# Interface-state annealing with a Gaussian barrier spread and Si–H dissociation

## Statement

Interface states of a worn memory cell are silicon dangling bonds, all unpassivated at the start of the anneal. Hydrogen passivates a site with barrier $E$ at the rate

$$r_p(E)=\nu\,e^{-E/k_BT},$$

where the constant hydrogen supply is absorbed in $\nu$. The barriers $E$ are Gaussian with mean $E_0$ and standard deviation $s$. Every Si–H bond dissociates at the same rate

$$r_d=\nu_d\,e^{-E_d/k_BT}.$$

Let $t$ be the total time at temperature $T$. The unannealed fraction $f$ is the fraction of sites without hydrogen at time $t$. For $s\gg k_BT$,

$$f\simeq\tfrac12\,\mathrm{erfc}\!\left[\frac{E_m-E_0}{\sqrt2\,s}\right],\qquad E_m=k_BT\left[\ln\frac{\nu}{r_d}-E_1(r_dt)\right],\tag{1}$$

with $E_1(x)=\int_x^\infty e^{-w}\,dw/w$. Two limits follow.

- **No dissociation, $r_dt\to0$.** Since $E_1(x)\to-\gamma-\ln x$, with Euler's constant $\gamma$, $E_m\to k_BT[\ln(\nu t)+\gamma]$. The term $\gamma k_BT$ drops out to leading order in $k_BT/s$, which leaves
$$f\simeq\tfrac12\,\mathrm{erfc}\!\left[\frac{k_BT\ln(\nu t)-E_0}{\sqrt2\,s}\right].\tag{2}$$
- **Stationary state, $r_dt\to\infty$.** Here $E_m\to E_d-k_BT\ln(\nu_d/\nu)$, and $f$ settles at a nonzero floor.

## Model cell

A cell is heated locally to 1073 K by rectangular pulses of 10 µs each. The number of pulses is 10⁶, and no reaction takes place between them, so $t$ is 10 s. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| $\nu$ | 10⁸ s⁻¹ |
| $E_0$ | 1.5 eV |
| $s$ | 0.4 eV |
| $\nu_d$ | 10¹³ s⁻¹ |
| $E_d$ | 2.8 eV |

They give $k_BT$ = 0.0925 eV and $s/k_BT$ = 4.33. All results below belong to this model.

## Wrong derivation

**This derivation is wrong, and so is its answer.**

At 700 K the same heating time gives $r_dt$ = 6.93 × 10⁻⁷, so dissociation is left out. The rate equation for the unpassivated fraction $N(E,t)$ of sites with barrier $E$ is then carried over to 1073 K:

$$\frac{dN}{dt}=-r_pN,\qquad N(E,0)=1.\tag{3}$$

Its solution is $N=\exp(-\nu t\,e^{-E/k_BT})$. For $s\gg k_BT$ this acts as a step at $E^*=k_BT\ln(\nu t)$: sites below $E^*$ are passivated and sites above it are not. Integrating the Gaussian above $E^*$ gives equation (2). At 1073 K the step lies at 1.92 eV, and the wrong answer is

$f$ = 0.149.

## Symptom

Equation (2) tends to zero as $t\to\infty$. With every site passivated, the passivation flux would be zero while bonds still broke at the rate $r_d>0$. Such a state cannot be stationary.

The contradiction is already present at the finite heating time. At the supposed border $E^*$ the passivation rate is $r_p=1/t$ = 0.100 s⁻¹, whereas $r_d$ = 0.706 s⁻¹. At the border, a passivated site therefore loses its hydrogen at a higher rate than an unpassivated site gains one.

## Faulty line

The fault is equation (3) at 1073 K. It lacks the return of passivated sites, $+r_d(1-N)$. The product $r_dt$, which was 6.93 × 10⁻⁷ at 700 K, is now 7.06.

## Mended derivation

**Rate equation.** With both reactions,

$$\frac{dN}{dt}=-r_pN+r_d(1-N),\qquad N(E,0)=1,$$

and the solution is

$$N(E,t)=\frac{r_d+r_p\,e^{-(r_p+r_d)t}}{r_p+r_d}.\tag{4}$$

The unannealed fraction is the Gaussian average

$$f(t)=\int_{-\infty}^{\infty}\frac{e^{-(E-E_0)^2/2s^2}}{\sqrt{2\pi}\,s}\,N(E,t)\,dE.\tag{5}$$

**A distribution of thresholds.** Write $y=E/k_BT$. From (4),

$$1-N=\frac{r_p}{r_p+r_d}\left[1-e^{-(r_p+r_d)t}\right].$$

Both factors grow with $r_p$, so $N$ rises monotonically from 0 to 1 as $y$ runs from $-\infty$ to $\infty$. It is therefore the cumulative distribution of a random threshold $W$ on the $y$ axis. Exchanging the order of averaging turns (5) into

$$f=\left\langle\tfrac12\,\mathrm{erfc}\!\left[\frac{k_BT\,W-E_0}{\sqrt2\,s}\right]\right\rangle_W.\tag{6}$$

**Mean threshold.** The mean of $W$ is

$$m(t)=\int_0^\infty(1-N)\,dy-\int_{-\infty}^0N\,dy.$$

Equation (4) gives $\partial N/\partial t=-r_p\,e^{-(r_p+r_d)t}$. Because $r_p=\nu e^{-y}$, $r_p\,dy$ becomes $dr_p$ once the limits are put in ascending order. Hence

$$\frac{dm}{dt}=\int_{-\infty}^{\infty}r_p\,e^{-(r_p+r_d)t}\,dy=e^{-r_dt}\int_0^\infty e^{-r_pt}\,dr_p=\frac{e^{-r_dt}}{t}.$$

As $t\to\infty$, $N\to1/[1+(\nu/r_d)e^{-y}]$. This distribution is symmetric about $y=\ln(\nu/r_d)$, which is its mean. Integrating back from infinite time,

$$m(t)=\ln\frac{\nu}{r_d}-\int_t^\infty\frac{e^{-r_dt'}}{t'}\,dt'=\ln\frac{\nu}{r_d}-E_1(r_dt).$$

**Wide spread.** Expand the function inside (6) about $W=m$. The linear term averages to zero. The second derivative with respect to $W$ has magnitude at most $(k_BT/s)^2/\sqrt{2\pi e}$, so replacing $W$ by $m$ changes $f$ by no more than

$$\frac{1}{2\sqrt{2\pi e}}\left(\frac{k_BT}{s}\right)^2\mathrm{Var}(W).$$

The tails of $N$ and $1-N$ are at least exponentially small, so $\mathrm{Var}(W)$ is finite. At fixed $r_dt$ it does not depend on $s$. The bound thus vanishes as $k_BT/s\to0$, and $E_m=k_BT\,m$ gives equation (1). ∎

**When dissociation may be dropped.** Let $N_0$ solve (3) and let $D=N-N_0$. Then $dD/dt=-r_pD+r_d(1-N)$ with $D(0)=0$, whence

$$0\le D\le r_dt.$$

Omitting dissociation therefore lowers $f$ by at most $r_dt$. After a single pulse at 1073 K this bound is 7.06 × 10⁻⁶; after the full train it is 7.06, which no longer restricts a fraction.

## Size of the error

The table compares the results at 1073 K after the full pulse train. The averages are numerical integrals over the Gaussian, without the step approximation.

| Calculation | $f$ |
|---|---|
| Wrong answer, equation (2) | 0.149 |
| Average of $N_0$, without dissociation | 0.130 |
| Mended threshold formula, equation (1) | 0.278 |
| Mended average, equation (5) | 0.293 |

The correct model value is the mended average, $f$ = 0.293. The wrong answer is too low by 0.144, or 49.1 % of the correct value, so the true unannealed fraction is 1.97 times the predicted one.

This difference has two parts. Dissociation raises the averaged fraction by 0.163. The step approximation in equation (2) had overestimated the dissociation-free average by 0.0193, which hides part of the slip.

Further pulses cannot remove the remaining states. Equation (1) puts the stationary threshold at 1.74 eV and the floor at $f$ = 0.278, while equation (2) continues towards zero.

Equation (2) is compared with equation (1) as the number of pulses grows, at 1073 K with pulses of 10 µs and the other parameters of the model cell held fixed. For few pulses equation (1) lies somewhat lower, because it keeps the term $\gamma k_BT$. Near $r_dt=1$ the order reverses: equation (1) levels off at its floor, while equation (2) keeps falling.

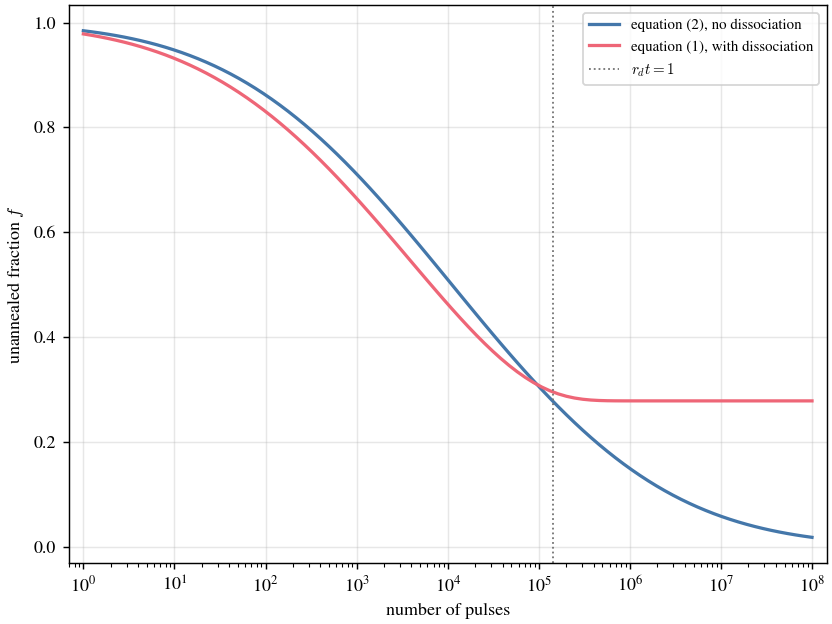

